\section*{Appendix: Junction parameters from the logarithmic susceptibility}

\subsection*{Model and data}

An overdamped Nb Josephson junction is modelled by a critical current $I_c$ with a sinusoidal current--phase relation, a frequency-independent shunt resistance $R$ and zero capacitance; no material constant of Nb enters. The shunt supplies classical white Gaussian noise $I_N$ at temperature $T$. Under a dc bias $I_b$ and an ac bias of amplitude $I_{\rm ac}$ and frequency $f=\omega/2\pi$, the phase $q$ obeys
\begin{equation}
\frac{\hbar}{2eR}\frac{dq}{dt}=I_b-I_c\sin q+I_{\rm ac}\cos\omega t+I_N(t),\qquad
\langle I_N(t)I_N(t')\rangle=\frac{2k_BT}{R}\,\delta(t-t'),
\label{eq:rsj}
\end{equation}
with $e>0$. For $0<I_b<I_c$ the phase rests in a well of a tilted periodic potential and leaves it by slips of $2\pi$. Backward slips are left out of the model.

The table gives period-averaged slip rates $W_j$ at $I_b=25.5\,\mu$A. The values are made for this exercise and rounded.
\begin{center}
\begin{tabular}{cccc}
\hline
run $j$ & $I_{\rm ac}$ ($\mu$A) & $f_j$ (GHz) & $W_j$ (s$^{-1}$)\\
\hline
0 & 0 & -- & 42.3\\
1 & 0.50 & 2.5 & 132\\
2 & 0.50 & 5.0 & 61.5\\
3 & 0.50 & 0.5 & 229\\
\hline
\end{tabular}
\end{center}
Each rate comes from $N=2500$ counts, taken as Poisson events, so the logarithms $y_j=\ln W_j$ carry independent errors of standard deviation $\sigma=N^{-1/2}=2.0\%$. The problem is to infer $T$, $I_c$ and $R$ from runs 0--2 and to test the result on run 3.

\subsection*{Escape under periodic driving}

Define $\omega_c=2eRI_c/\hbar$, $\tau=\omega_ct$, $\Omega=\omega/\omega_c$, the thermal current $I_T=2ek_BT/\hbar$, and $F=I_{\rm ac}/I_c$, $D=I_T/I_c$. With a dot for $d/d\tau$, Eq.~\eqref{eq:rsj} becomes
\begin{equation}
\dot q=-U'(q)+F\cos\Omega\tau+\xi(\tau),\qquad
\langle\xi(\tau)\xi(\tau')\rangle=2D\,\delta(\tau-\tau'),
\end{equation}
where $U=-\cos q-q\cos\theta$ and $\cos\theta=I_b/I_c$, with $0<\theta<\pi/2$. The rate is derived for a general $U$ with a parabolic minimum and barrier top, in the limit $D\to0$ at fixed $F/D$, $\Omega$ and barrier height $\Delta U$. All inferences below take this limiting form as their premise.

A path has weight $\exp(-S/D)$, with
\begin{equation}
S=\frac14\int d\tau\,\bigl[\dot q+U'(q)-F\cos\Omega\tau\bigr]^2 .
\end{equation}
For $F=0$ and a path from the minimum to the barrier top, $S=\Delta U+\frac14\int(\dot q-U')^2d\tau$. The optimal path therefore obeys $\dot q_0=U'(q_0)$, and all its translates $q_0(\tau-\tau_c)$ have the same action $\Delta U$. Because $S$ is stationary on them, its first-order change is the explicit term in $F$ evaluated on the undriven path:
\begin{equation}
\delta S=-F\int d\tau\,\dot q_0(\tau-\tau_c)\cos\Omega\tau
=-F|\chi|\cos(\Omega\tau_c+\arg\chi),\qquad
\chi(\Omega)=\int_{-\infty}^{\infty}d\tau\,e^{i\Omega\tau}\dot q_0(\tau).
\label{eq:chi}
\end{equation}
The activation energy, the minimum of $S$ over $\tau_c$, is $\Delta U-F|\chi|$. It is linear in the amplitude, and its slope defines the logarithmic susceptibility $|\chi|$.

Terms of order $F^2/D$ in the exponent and of order $F$ in the prefactor vanish in the stated limit. Undriven escapes are spread uniformly over $\tau_c$, and the drive weights each by $\exp(-\delta S/D)$. Averaging over one period gives
\begin{equation}
W=W_0\int_0^{2\pi}\frac{d\psi}{2\pi}\,e^{x\cos\psi}=W_0\,\mathrm{I}_0(x),\qquad x=\frac{F|\chi(\Omega)|}{D},
\label{eq:rate}
\end{equation}
where $W_0$ is the undriven rate and $\mathrm{I}_n$ is a modified Bessel function.

For $U=-q^2/2+q^4/4$ the path is $q_0=(1+e^{2\tau})^{-1/2}$. In the variable $e^{2\tau}$, Eq.~\eqref{eq:chi} is a beta integral, which gives $\chi=-\Gamma(1+i\Omega/2)\Gamma(1/2-i\Omega/2)/\sqrt\pi$ and $|\chi|^2=\pi\Omega/\sinh\pi\Omega$.

For the junction, the minimum and the barrier top lie at $q=\pi/2\mp\theta$, with $U''=\pm\sin\theta$ and $\Delta U=2(\sin\theta-\theta\cos\theta)$. The path is
\begin{equation}
q_0=\frac\pi2+2\arctan\Bigl(\tan\frac\theta2\,\tanh\frac z2\Bigr),\qquad
\dot q_0=\frac{\sin^2\theta}{\cosh z+\cos\theta},\qquad z=\tau\sin\theta .
\end{equation}
Let $\gamma=\omega_c\sin\theta$ be the relaxation rate in the well and $u=\omega/\gamma$. Shifting the contour in Eq.~\eqref{eq:chi} by $2\pi i$ in $z$ multiplies the integrand by $e^{-2\pi u}$ and crosses poles at $z=i(\pi\mp\theta)$. Their residues give
\begin{equation}
\chi(\theta,u)=2\pi\,\frac{\sinh\theta u}{\sinh\pi u},\qquad
x=\frac{I_{\rm ac}}{I_T}\,\chi(\theta,u).
\label{eq:x}
\end{equation}
Kramers' formula for overdamped escape at weak noise gives, in laboratory time,
\begin{equation}
W_0=\frac{\gamma}{2\pi}\,e^{-B},\qquad
B=\frac{\Delta U}{D}=\frac{2I_b}{I_T}(\tan\theta-\theta).
\label{eq:kramers}
\end{equation}

\subsection*{Inversion}

Since $\mathrm{I}_0$ increases for $x>0$, the ratios $W_j/W_0$ determine $x_1=2.431$ and $x_2=1.281$. Because $f_2=2f_1$, Eq.~\eqref{eq:x} gives
\begin{equation}
r\equiv\frac{x_2}{x_1}=\frac{\cosh\theta u_1}{\cosh\pi u_1},\qquad
\theta(u_1)=\frac{\operatorname{arcosh}(r\cosh\pi u_1)}{u_1},
\end{equation}
with $r=0.5268$. Eliminating $I_T$ between Eqs.~\eqref{eq:x} and \eqref{eq:kramers} leaves one equation for $u_1$:
\begin{equation}
\ln\frac{f_1}{u_1W_0}=\frac{2x_1I_b}{I_{\rm ac}}\,
\frac{\tan\theta-\theta}{\chi(\theta,u_1)},\qquad \theta=\theta(u_1).
\label{eq:root}
\end{equation}

To show that its root is unique, write $d\ln\chi=c\,d\ln\theta-s\,d\ln u$ and $d\ln(\tan\theta-\theta)=m\,d\ln\theta$, where
\begin{equation}
c=\theta u\coth\theta u,\qquad s=\pi u\coth\pi u-c,\qquad
m=\frac{\theta\tan^2\theta}{\tan\theta-\theta}.
\end{equation}
Here $s>0$ because $z\coth z$ increases for $z>0$, and $m>3$ because $\tan\theta-\theta=\int_0^\theta\tan^2z\,dz$ and $(\tan z)/z$ increases. The ratio $\cosh\theta u/\cosh\pi u$ grows with $\theta$ and falls with $u$, so $\theta(u_1)$ increases. It runs from $0$ to $\pi/2$ as $u_1$ runs from 0.400 to 0.501, and on this interval $c\le1.20<m$. The right side of Eq.~\eqref{eq:root} thus rises monotonically from zero to infinity, while the left side is positive and falls. There is one root.

It lies at $u_1=0.4094$, with $\theta=0.5561$ and $\gamma/2\pi=f_1/u_1=6.11$ GHz. The junction parameters follow from
\begin{equation}
T=\frac{\hbar I_{\rm ac}\,\chi(\theta,u_1)}{2ek_Bx_1},\qquad
I_c=\frac{I_b}{\cos\theta},\qquad
R=\frac{\hbar\gamma}{2eI_b\tan\theta}.
\label{eq:params}
\end{equation}
The corresponding dimensionless quantities are $B=18.8$, $D=0.0059$ and $F=0.0167$.

\subsection*{Propagation of errors}

Errors are carried to first order, at first with currents and frequencies taken as free of error. Let $p=(\ln T,\ln\theta,\ln\gamma)^{\mathsf T}$ and $y=(y_0,y_1,y_2)^{\mathsf T}$. Differentiating Eqs.~\eqref{eq:rate}, \eqref{eq:x} and \eqref{eq:kramers} gives
\begin{equation}
\begin{aligned}
\delta y_0&=B\,\delta\ln T-Bm\,\delta\ln\theta+\delta\ln\gamma,\\
\frac{\delta y_j-\delta y_0}{g_j}=\delta\ln x_j&=-\delta\ln T+c_j\,\delta\ln\theta+s_j\,\delta\ln\gamma ,
\end{aligned}
\label{eq:lin}
\end{equation}
where $c_j$ and $s_j$ are taken at $u_j=2\pi f_j/\gamma$ and $g_j=x_j\mathrm{I}_1(x_j)/\mathrm{I}_0(x_j)$. Here $g_1=1.84$ and $g_2=0.688$. These relations read $M\,\delta p=K\,\delta y$, and Eq.~\eqref{eq:params} gives $\delta(\ln T,\ln I_c,\ln R)^{\mathsf T}=L\,\delta p$, with
\begin{equation}
M=\begin{pmatrix}B&-Bm&1\\-1&c_1&s_1\\-1&c_2&s_2\end{pmatrix},\quad
K=\begin{pmatrix}1&0&0\\-1/g_1&1/g_1&0\\-1/g_2&0&1/g_2\end{pmatrix},\quad
L=\begin{pmatrix}1&0&0\\0&\theta\tan\theta&0\\0&-2\theta/\sin2\theta&1\end{pmatrix}.
\end{equation}
The relative errors of the parameters are therefore
\begin{equation}
\begin{pmatrix}\delta\ln T\\ \delta\ln I_c\\ \delta\ln R\end{pmatrix}=G\,\delta y,\qquad
G=LM^{-1}K=\begin{pmatrix}
0.138&-1.147&0.986\\
0.004&-0.124&0.111\\
-0.881&-0.055&0.966
\end{pmatrix},
\end{equation}
and their covariance matrix is $\sigma^2GG^{\mathsf T}$. With one standard deviation, the parameters of the model are
\begin{equation}
\begin{aligned}
T&=(4.23\pm0.13)\ \mathrm{K},\\
I_c&=(30.02\pm0.10)\ \mu\mathrm{A},\\
R&=(0.797\pm0.021)\ \Omega .
\end{aligned}
\end{equation}
The critical current has the smallest relative error, $0.33\%$ against $3.0\%$ for $T$ and $2.6\%$ for $R$. The first line of Eq.~\eqref{eq:lin} shows why, since it can be written as
\begin{equation}
\delta\ln I_c=(1-\theta\cot\theta)\Bigl[\delta\ln T+\frac{\delta\ln\gamma-\delta y_0}{B}\Bigr],
\end{equation}
with $1-\theta\cot\theta=0.105$. At large $B$ the undriven rate ties $I_c$ to $T$; their correlation coefficient is 0.998.

For run 3, Eqs.~\eqref{eq:rate} and \eqref{eq:x} predict $W_3=224$ s$^{-1}$. By Eq.~\eqref{eq:lin} the logarithm of this prediction has the error
\begin{equation}
\delta y_0+g_3\,(-1,c_3,s_3)\,M^{-1}K\,\delta y\equiv v\cdot\delta y,
\end{equation}
of standard deviation $\sigma|v|=5.2\%$. The datum is independent of the prediction, so the difference of their logarithms has standard deviation $\sigma\sqrt{1+|v|^2}=5.6\%$. The difference found is $2.4\%$, within one standard deviation.

The plot below shows the rate of Eqs.~\eqref{eq:rate} and \eqref{eq:x} against the drive frequency for the inferred $T$, $I_c$ and $R$, at $I_b=25.5\,\mu$A and $I_{\rm ac}=0.50\,\mu$A. The curve passes through runs 1 and 2 by construction, while run 3 tests it near its low-frequency plateau. Above $\gamma/2\pi=6.11$ GHz the drive has little effect, and the rate approaches the undriven value $W_0$.

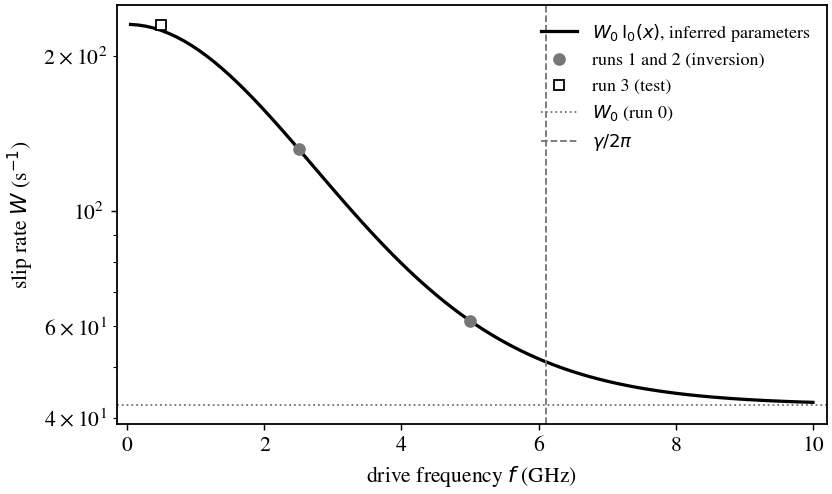

Finally, let the amplitude used in the inversion be in error by $\delta\ln I_{\rm ac}=\epsilon$. This adds $\epsilon$ to the right side of the second line of Eq.~\eqref{eq:lin}, so at fixed data $M\,\delta p=-\epsilon\,(0,1,1)^{\mathsf T}$ and
\begin{equation}
\delta\ln T=1.43\,\epsilon,\qquad
\delta\ln I_c=0.15\,\epsilon,\qquad
\delta\ln R=-0.56\,\epsilon .
\end{equation}
The same error moves the predicted $\ln W_3$ by $g_3[\epsilon+(-1,c_3,s_3)\,\delta p]=0.006\,\epsilon$, less than a twentieth of $\epsilon$ in magnitude. The agreement in run 3 therefore does not replace a calibration of $I_{\rm ac}$, whose relative error passes, amplified, into the inferred temperature.